APPENDIX. WHERE ON THE STEP A STAIRCASE READS LIKE A LINEAR SWEEP

Premises and conventions

A reversible couple O + n e⁻ ⇌ R, with both forms dissolved, reacts at a planar electrode of area A. The solution is unstirred, transport is by diffusion alone, and the diffusion layer is thin compared with the cell. At the start the solution holds O at concentration C* and no R. Charging current and ohmic drop are left out, and the Nernst equation holds at the surface at every instant. Cathodic current counts as positive.

The staircase moves to more negative potentials in steps of height ΔE > 0 and duration τ. Step m begins at time mτ and holds the potential E_m. The current is sampled once per step, at time (m + a)τ, with 0 < a ≤ 1; a = 1 is the end of the step. The linear sweep used for comparison has the rate v = ΔE/τ and passes through E_m at time mτ. The two currents are compared at equal potential. Both scans start so far positive that the surface concentration of O is then C*.

Problem 1. The current after a series of concentration jumps

At the start of step j the surface concentration of O drops from C_(j−1) to C_j and then stays constant until the next step. Find the current sampled in step m.

Solution. Take first a single drop Δ at time zero. The profile

C(x, t) = C* − Δ erfc[x/(2√(Dt))]

satisfies Fick's second law with the diffusion coefficient D of O. It equals C* far away and C* − Δ at the surface. Its slope at x = 0 is Δ/√(πDt), so the flux to the electrode is Δ√(D/(πt)). This is the Cottrell law.

The diffusion equation is linear, so the responses to successive drops add. At the sampling time of step m, the drop made k steps earlier has the age (k + a)τ. Therefore

i_m = nFA √(D/π) Σ ΔC_k/√((k + a)τ),  ΔC_k = C_(m−k−1) − C_(m−k),

with the sum over k = 0, 1, 2, …

Problem 2. The surface concentration

Show that the surface concentration is indeed constant during each step, and find its value.

Solution. Let R have the diffusion coefficient D_R. If the surface concentration of R rises by Δ_R whenever that of O drops by Δ, Problem 1 gives the flux of R into the solution with Δ_R√D_R in place of Δ√D. The two fluxes agree at all times if √D Δ = √D_R Δ_R at every step. Added up from the start, this reads

√D (C* − C_O) = √D_R C_R

for the surface values. The Nernst equation supplies the second condition, C_O/C_R = exp[nF(E − E°′)/RT], where E°′ is the formal potential. Within a step E is constant, so both conditions are met by constant surface concentrations. Solving them gives

C_O = C*/(1 + e^ξ),  ξ = −nF(E − E½)/RT,

E½ = E°′ + (RT/2nF) ln(D_R/D).

The variable ξ grows as the scan proceeds. One step raises it by

δ = nFΔE/RT.

Problem 3. Both currents in dimensionless form

Write the staircase and the linear-sweep current in units of nFAC*√(Dσ), where σ = nFv/RT. Locate the peak of the sweep.

Solution. Since v = ΔE/τ, the product στ equals δ. Dividing the sum of Problem 1 by the unit of current gives the staircase function

S(ξ) = (1/√(πδ)) Σ [θ(ξ − (k + 1)δ) − θ(ξ − kδ)]/√(k + a),  θ(ξ) = 1/(1 + e^ξ),

where ξ belongs to the potential of the sampled step.

For the sweep, the drops become infinitesimal and the sum becomes an integral over their ages. Let u be σ times the age, and let

f(ξ) = −dθ/dξ = e^ξ/(1 + e^ξ)².

The sweep function is then

χ(ξ) = (1/√π) ∫₀^∞ f(ξ − u)/√u du = (2/√π) ∫₀^∞ f(ξ − y²) dy,

the second form following from u = y².

For ξ < 0, expand f(ξ) = Σ (−1)^(j+1) j e^(jξ) with j = 1, 2, … The integral of e^(−ju)/√(πu) over u from 0 to ∞ is 1/√j. Hence

χ(ξ) = Σ (−1)^(j+1) √j e^(jξ) = −Li₋½(−e^ξ),

where Li is the polylogarithm. Both the integral and the polylogarithm are analytic around the whole real ξ axis, so the closed form also holds for ξ ≥ 0.

Differentiation lowers the order of the polylogarithm by one. The peak therefore satisfies Li_s(−e^ξ) = 0 with s = −3/2. The root is ξ_p = 1.109, where χ(ξ_p) = 0.4463 and the second derivative is negative.

Problem 4. A sum with an inverse square root

Let φ(u) be smooth for u ≥ 0 and decay exponentially together with its derivatives. Show that for small h and fixed a > 0

√h Σ φ((k + a)h)/√(k + a) = ∫₀^∞ φ(u)/√u du + ζ(1/2, a) √h φ(0) + O(h^(3/2)),

where ζ(1/2, a) is the Hurwitz zeta function.

Solution. Two properties of this function are needed:

ζ(1/2, x) − ζ(1/2, x + 1) = 1/√x,

ζ(1/2, x + 1/2) = −2√x + O(x^(−3/2)) for large x.

By the first, the partial sum P_k of 1/√(j + a) from j = 0 to k is ζ(1/2, a) − ζ(1/2, k + 1 + a). By the second,

P_k = ζ(1/2, a) + 2√(k + a + 1/2) + r_k,  r_k = O((k + 1)^(−3/2)).

Write φ_k for φ((k + a)h). Summation by parts gives

Σ φ_k/√(k + a) = Σ P_k (φ_k − φ_(k+1)),

and φ_k − φ_(k+1) is the integral of −φ′(u) over the cell from (k + a)h to (k + 1 + a)h. The three parts of P_k are taken in turn.

(i) The constant ζ(1/2, a) multiplies a telescoping sum and yields ζ(1/2, a)φ(ah) = ζ(1/2, a)φ(0) + O(h).

(ii) The root 2√(k + a + 1/2) is the value of 2√(u/h) at the middle of the cell. Replacing it by 2√(u/h) under the integral changes a cell by O(h(k + 1)^(−3/2)) through the curvature of the root, and by O(h²(k + 1)^(−1/2)) through the slope of φ′. Summed over the roughly 1/h cells that matter, these changes are O(h) and O(h^(3/2)). The missing interval from 0 to ah contributes O(h). What remains is h^(−1/2) times the integral of −2√u φ′(u), which by partial integration is h^(−1/2) ∫₀^∞ φ(u)/√u du.

(iii) The terms with r_k add up to O(h).

Multiplication by √h gives the stated formula.

Problem 5. The staircase compared with the sweep

Expand S(ξ) for small δ and find the sampling fraction at which the leading difference from χ(ξ) vanishes.

Solution. A drop over one step is δ times the slope at its middle:

θ(ξ − (k + 1)δ) − θ(ξ − kδ) = δ f(ξ − (k + 1/2)δ) + O(δ³).

In the sum for S the correction amounts to O(δ²). The argument of f can be written as ξ′ − (k + a)δ with ξ′ = ξ + (a − 1/2)δ. Problem 4 then applies with h = δ and φ(u) = f(ξ′ − u):

S(ξ) = χ(ξ + (a − 1/2)δ) + ζ(1/2, a) √(δ/π) f(ξ) + O(δ^(3/2)).

The shift of the argument of χ changes the current by order δ. The leading difference is therefore

S(ξ) − χ(ξ) ≈ ζ(1/2, a) √(δ/π) f(ξ),

proportional to √(nFΔE/RT).

The factor ζ(1/2, a) tends to +∞ as a → 0, because it contains the term 1/√a. Its derivative is −ζ(3/2, a)/2, which is negative since ζ(3/2, a) is a sum of positive terms. At a = 1 it has the value ζ(1/2) = −1.460. It thus has one zero in 0 < a ≤ 1, at

a₀ = 0.3027.

Since f is positive, sampling later than a₀ lowers the current in leading order, and sampling earlier raises it. The zero depends on neither n, ΔE, T nor the diffusion coefficients.

At a = a₀ the expansion reduces to

S(ξ) = χ(ξ − (1/2 − a₀)δ) + O(δ^(3/2)).

To this order the staircase curve is the sweep curve displaced by (1/2 − a₀)ΔE in the scan direction. At the peak the slope of χ is zero, so there the displacement leaves no term of order δ.

Problem 6. Steps of 5 mV on a two-electron couple

A model couple with n = 2 is scanned at 298.15 K with ΔE = 5 mV. The step duration is assumed to be 20 ms. One step of the staircase lies at the peak potential of the linear sweep. Find when to sample, and what sampling at the middle or the end of the step does to the current there.

Solution. The step parameter is δ = 0.389, and the equivalent sweep rate is 0.250 V/s. The sampling time is a₀τ = 6.05 ms after the start of each step. The peak lies at E_p − E½ = −ξ_p RT/(nF) = −14.2 mV.

The table compares the full sum for S(ξ_p) from Problem 3 with the leading-order value χ(ξ_p) + ζ(1/2, a)√(δ/π) f(ξ_p). The last column gives the deviation of the full sum from the sweep value χ(ξ_p) = 0.4463.

Sampling fraction a | Full sum | Leading order | Deviation from sweep
a₀ | 0.4466 | 0.4463 | 0.061 %
1/2 | 0.4068 | 0.4066 | −8.85 %
1 | 0.3551 | 0.3504 | −20.4 %

At a₀ the staircase current agrees with the sweep current to better than one percent. At the end of the step it is lower by more than a tenth.

Steps of 1, 5 and 10 mV are compared by the deviation of the full sum S(ξ_p) from the sweep value χ(ξ_p), plotted against the sampling fraction a for n = 2 and T = 298.15 K. All three curves cross zero close to a₀, and away from the crossing the deviation grows with the step height.

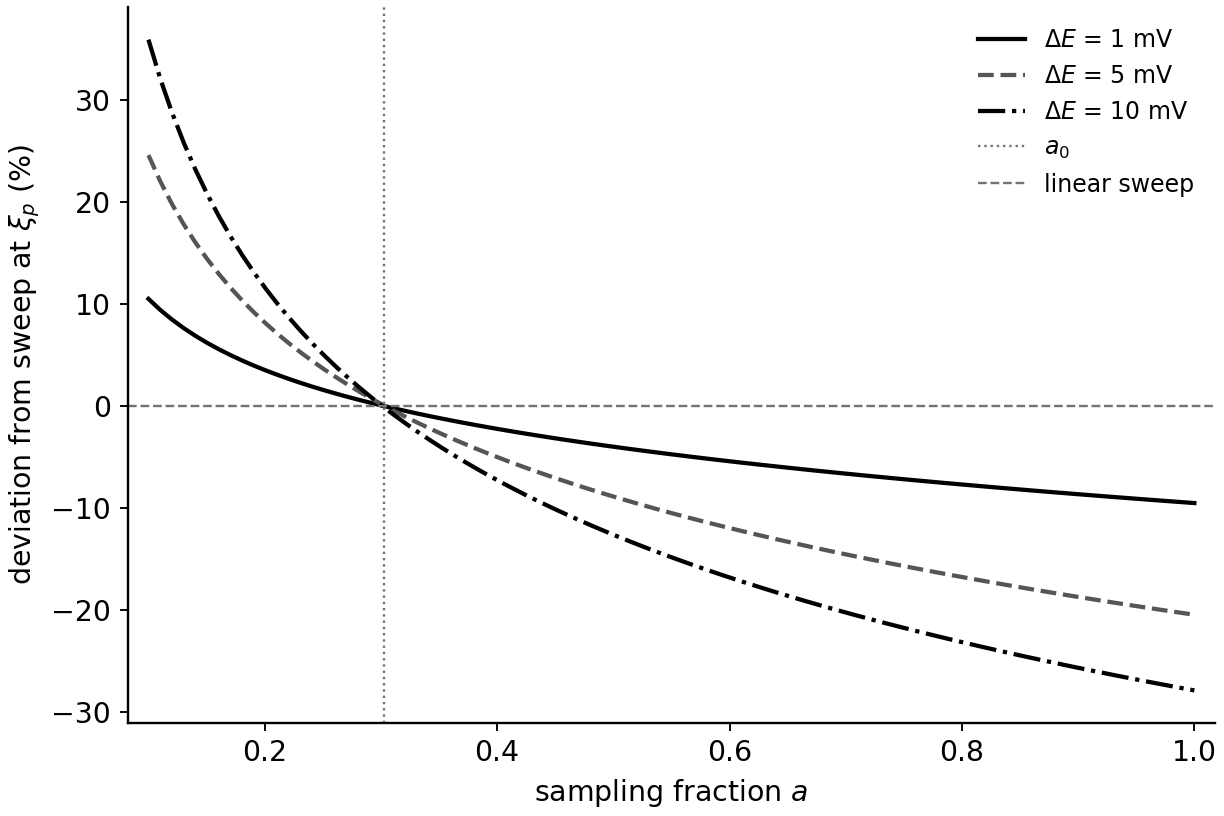

The displacement found in Problem 5 is (1/2 − a₀)ΔE = 0.986 mV toward negative potentials. It can be checked on the rising part of the curve, with a step at E = E½, where ξ = 0. The full sum at a₀ gives 0.3701. The displaced sweep gives χ(−(1/2 − a₀)δ) = 0.3707, and the sweep without displacement gives χ(0) = 0.3801. The full sum lies closer to the displaced value.

Smaller steps are a slow remedy for sampling at the end, because the leading error falls as √ΔE. Setting its relative size at the peak, |ζ(1/2)|√(δ/π) f(ξ_p)/χ(ξ_p), equal to 1 percent requires ΔE = 0.0108 mV. For the 5 mV staircase, sampling at a₀τ removes this leading error without a change of step height.